# Why a contact can have a best insulator thickness

A metal on a lightly doped n-type semiconductor leaks electron states into the semiconductor's gap. Their charge pins the Fermi level and, in the case considered here, raises the barrier $\Phi_B$ that electrons must climb. Full pinning would lift it by $\Delta$ above its unpinned value $\Phi_{SM}$. An insulating layer of thickness $t$ thins out these states, whose density $D(t)$ falls exponentially, but electrons must then tunnel through the layer.

The figure compares the two effects in a model contact at 300 K. Each curve shows how fast the falling barrier lowers $\ln\rho$, where $\rho$ is the contact resistivity; the horizontal line shows how fast tunnelling raises it.

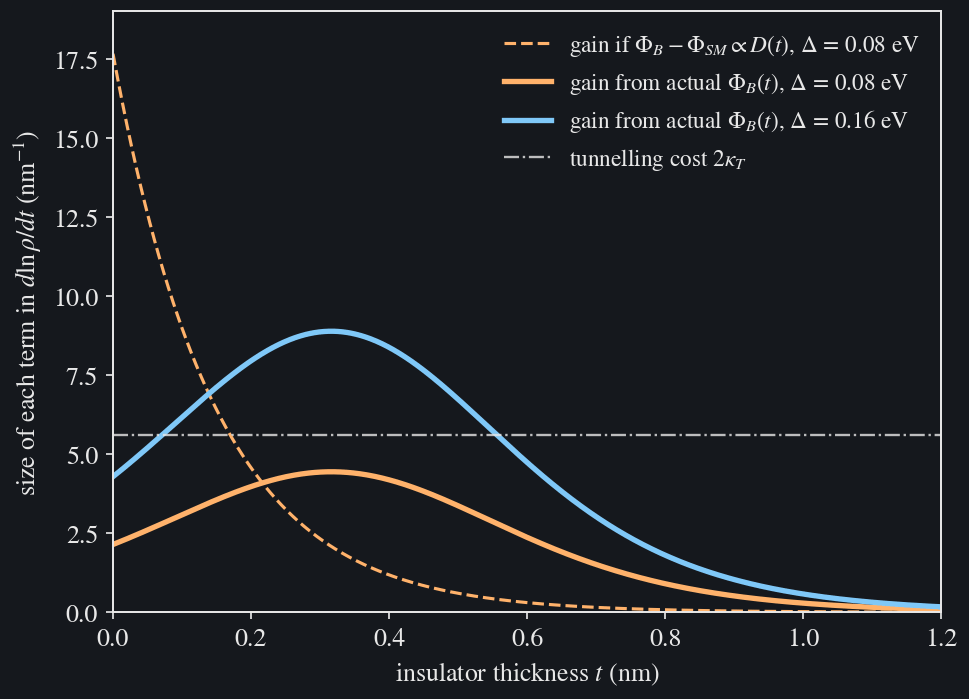

## Pinning gives way late

Compare the two orange curves. They start from the same bare contact and end at the same unpinned barrier, so the total areas under them are equal. The dashed curve, for a barrier excess proportional to $D$, delivers most of its gain at once. The solid curve holds it back and forms a hump.

The delay comes from feedback. When states are removed, the barrier drops and the Fermi level moves further from the level at which the states are neutral. The remaining states therefore charge up over a wider energy range and partly replace the lost charge. In formulas, the barrier excess is $\Delta\,g/(1+g)$, where $g$ measures the pinning strength. The bare contact has $g=5.43$ and an excess of $0.84\Delta$; halving $g$ still leaves $0.73\Delta$. Only when $g$ has fallen to about 1 does the barrier respond strongly. Later, little excess is left to remove.

## When the minimum exists, and when it pays

Resistivity falls wherever the gain lies above the cost. The solid orange hump never gets there, so each added bit of insulator makes that contact worse. Doubling $\Delta$ doubles the height everywhere, and the blue curve crosses the line twice. At the first crossing $\rho$ passes through a maximum; at the second, the gain drops below the cost and $\rho$ has its minimum.

The hump's height decides whether a minimum exists. The solid orange peak, near 4.4 nm⁻¹, must grow to 5.6 nm⁻¹, which requires $\Delta\approx0.08\times5.6/4.4\approx0.10$ eV.

Areas decide whether the minimum beats no insulator at all. Between the crossings, the blue hump rises about 3.3 nm⁻¹ above the line over a width of about 0.5 nm, enclosing roughly $\tfrac23\times3.3\times0.5\approx1.1$. The deficit before the first crossing takes back only about 0.05. So $\ln\rho$ falls by about 1, and the resistivity by a factor of nearly 3. A hump that barely clears the line cannot repay its earlier deficit: beating the bare contact takes $\Delta\approx0.12$ eV.

Both thresholds depend on the line being flat, that is, on transmission falling as $e^{-2\kappa_Tt}$ from the very first increment, with $\kappa_T$ the tunnelling decay constant. For an exactly treated rectangular barrier the cost starts from zero, and even a small positive $\Delta$ then allows a slight improvement.